\section*{Does a molybdenum arc droplet land solid?}

\textbf{Question.} A cathodic arc ejects a liquid molybdenum droplet of radius $a=$ 500 nm at temperature $T_0=$ 3300 K. It crosses a vacuum gap $d=$ 20 cm at constant speed $v=$ 500 m/s. Find the time it needs to solidify completely, and decide whether it lands solid. [10 marks]

\textbf{Model and data.} The droplet is represented by a model metal sphere with these assumed parameters: melting point $T_m=$ 2900 K, density $\rho=$ 9 g/cm$^3$, liquid specific heat $c=$ 0.55 J/(g\,K), latent heat of fusion $L=$ 400 J/g and total hemispherical emissivity $\varepsilon=$ 0.3. The numerical results therefore belong to the model, not to molybdenum as a measured material.

The premises are as follows.
\begin{itemize}
\item The temperature is uniform through the sphere.
\item The sphere loses heat by radiation alone, and radiation absorbed from the cold surroundings is set to zero.
\item $a$, $\rho$, $c$ and $\varepsilon$ are constant, and $a$, $\rho$ and $\varepsilon$ keep their values during freezing.
\item Freezing takes place at $T_m$, without undercooling.
\end{itemize}
The Stefan--Boltzmann constant is $\sigma$, and $L$ is positive and counted per unit mass. Time $t$ starts at ejection.

\subsection*{Incorrect attempt (wrong answer, no marks for the conclusion)}

\begin{quote}
The heat content of the sphere falls at the rate at which its surface radiates:
\begin{equation}
\frac{4\pi}{3}a^3\rho c\,\frac{dT}{dt}=-4\pi a^2\varepsilon\sigma T^4 .
\label{eq:balance}
\end{equation}
Separating the variables and integrating from $T_0$ gives
\begin{equation}
\frac{1}{T^3}-\frac{1}{T_0^3}=\frac{9\varepsilon\sigma t}{\rho c a}.
\label{eq:law}
\end{equation}
Setting $T=T_m$ gives the time to reach the melting point,
\begin{equation}
t_m=\frac{\rho c a}{9\varepsilon\sigma}\left(\frac{1}{T_m^3}-\frac{1}{T_0^3}\right),
\label{eq:tm}
\end{equation}
which is 0.213 ms. At the melting point the metal becomes solid, so the solidification time is
\begin{equation}
t_s=t_m .
\label{eq:wrong}
\end{equation}
The flight lasts $t_f=d/v=$ 0.400 ms. Since $t_f>t_m$, the droplet lands solid.
\end{quote}

\subsection*{The symptom}

Let $T_0$ approach $T_m$ from above. Equation \eqref{eq:tm} then gives $t_m\to0$, and \eqref{eq:wrong} declares a fully liquid droplet solid at the instant of ejection, before it has radiated any heat. But liquid at $T_m$ has a specific enthalpy higher by $L$ than solid at $T_m$, so this conclusion violates conservation of energy.

The same deficit appears in the numbers. By $t_m$ the droplet has radiated, per unit mass,
\begin{equation}
c(T_0-T_m),
\end{equation}
or 220 J/g. Turning liquid at $T_0$ into solid at $T_m$ requires the removal of
\begin{equation}
c(T_0-T_m)+L,
\label{eq:demand}
\end{equation}
or 620 J/g. The difference is the latent heat.

\subsection*{The faulty line}

The error is equation \eqref{eq:wrong}. Equations \eqref{eq:balance}--\eqref{eq:tm} correctly describe the liquid down to $T_m$. At $t_m$ the sphere is still entirely liquid: it can begin to freeze, but it has not frozen.

\subsection*{Mended derivation}

\textbf{Stage 1: cooling of the liquid. [3 marks]} Dividing \eqref{eq:balance} by the heat capacity of the sphere gives
\begin{equation}
\frac{dT}{dt}=-\frac{3\varepsilon\sigma}{\rho c a}T^4,
\qquad
\frac{d}{dt}\left(\frac{1}{T^3}\right)=-\frac{3}{T^4}\frac{dT}{dt}=\frac{9\varepsilon\sigma}{\rho c a}.
\end{equation}
The right-hand side of the second equation is constant, so integration yields \eqref{eq:law}, and $T=T_m$ yields \eqref{eq:tm}.

\textbf{Stage 2: freezing at constant temperature. [4 marks]} Let $f$ be the solid mass fraction, with $f=0$ at $t_m$. The temperature stays at $T_m$ while liquid remains, so the radiated power is constant and is supplied by the latent heat:
\begin{equation}
\frac{4\pi}{3}a^3\rho L\,\frac{df}{dt}=4\pi a^2\varepsilon\sigma T_m^4 .
\end{equation}
Integration gives
\begin{equation}
f(t)=\frac{3\varepsilon\sigma T_m^4}{\rho L a}\,(t-t_m),
\qquad t_m\le t\le t_s .
\label{eq:fraction}
\end{equation}
Complete solidification means $f(t_s)=1$. The freezing stage therefore lasts
\begin{equation}
t_L=t_s-t_m=\frac{\rho L a}{3\varepsilon\sigma T_m^4},
\label{eq:tl}
\end{equation}
and the full solidification time is
\begin{equation}
t_s=\frac{\rho a}{3\varepsilon\sigma}
\left[\frac{c}{3}\left(\frac{1}{T_m^3}-\frac{1}{T_0^3}\right)+\frac{L}{T_m^4}\right].
\label{eq:ts}
\end{equation}
For $T_0\to T_m$ this leaves $t_s\to t_L$, the time needed to radiate the latent heat. The symptom has gone.

The solidification time according to \eqref{eq:ts} and to the incorrect attempt is plotted against the ejection temperature $T_0$, with the radius fixed at $a=$ 500 nm and the model parameters unchanged. At $T_0=T_m$ the incorrect time vanishes while the correct one keeps the value $t_L$, and this gap is the same at every $T_0$. The flight time for $d=$ 20 cm and $v=$ 500 m/s lies between the two curves over the whole range shown.

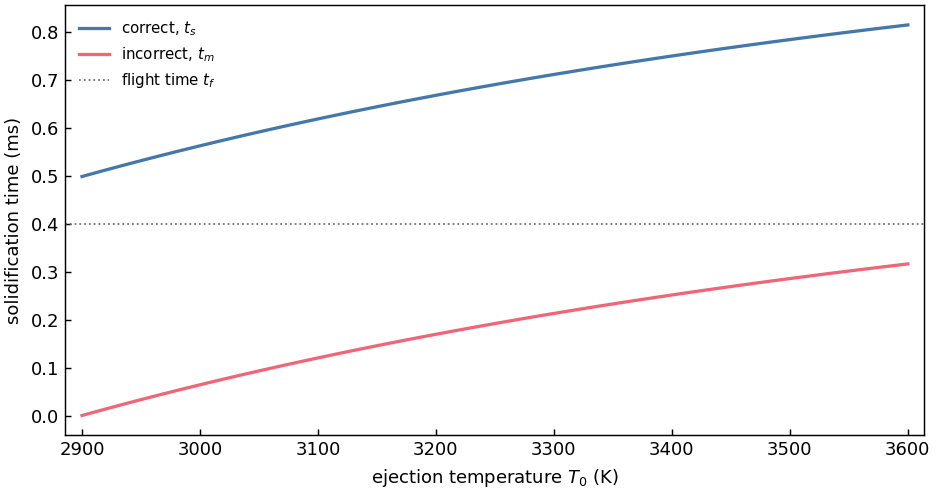

\textbf{Stage 3: verdict. [3 marks]} Equation \eqref{eq:tl} gives $t_L=$ 0.499 ms, and \eqref{eq:ts} gives $t_s=$ 0.712 ms. With $t_f=$ 0.400 ms, the order of the times is
\begin{equation}
t_m<t_f<t_s .
\end{equation}
The droplet reaches its melting point in flight but does not finish freezing. Equation \eqref{eq:fraction} at $t=t_f$ gives a solid mass fraction of 0.375. The droplet lands at $T_m$ with a liquid mass fraction of 0.625.

\subsection*{Size of the error}

Dividing \eqref{eq:ts} by \eqref{eq:tm} gives the factor by which the incorrect attempt underestimates the solidification time:
\begin{equation}
\frac{t_s}{t_m}=1+\frac{3L}{cT_m\left[1-(T_m/T_0)^3\right]} .
\label{eq:ratio}
\end{equation}
Radius, density and emissivity cancel. For the model droplet the factor is 3.34.

The error carries over to the largest radius that can solidify during the flight. Both times are proportional to $a$, so setting $t_s=t_f$ in \eqref{eq:ts} gives
\begin{equation}
a_{\max}=\frac{3\varepsilon\sigma t_f}{\rho}
\left[\frac{c}{3}\left(\frac{1}{T_m^3}-\frac{1}{T_0^3}\right)+\frac{L}{T_m^4}\right]^{-1}.
\end{equation}
The incorrect attempt omits the term in $L$ and obtains a radius too large by the factor \eqref{eq:ratio}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Incorrect & Correct \\
\hline
Solidification time (ms) & 0.213 & 0.712 \\
Flight distance needed (cm) & 10.6 & 35.6 \\
Largest radius landing solid (nm) & 939 & 281 \\
Liquid mass fraction on landing & 0 & 0.625 \\
\hline
\end{tabular}
\end{center}

\textbf{Answer.} The model droplet needs 0.712 ms to solidify completely, longer than its flight, and lands partly liquid.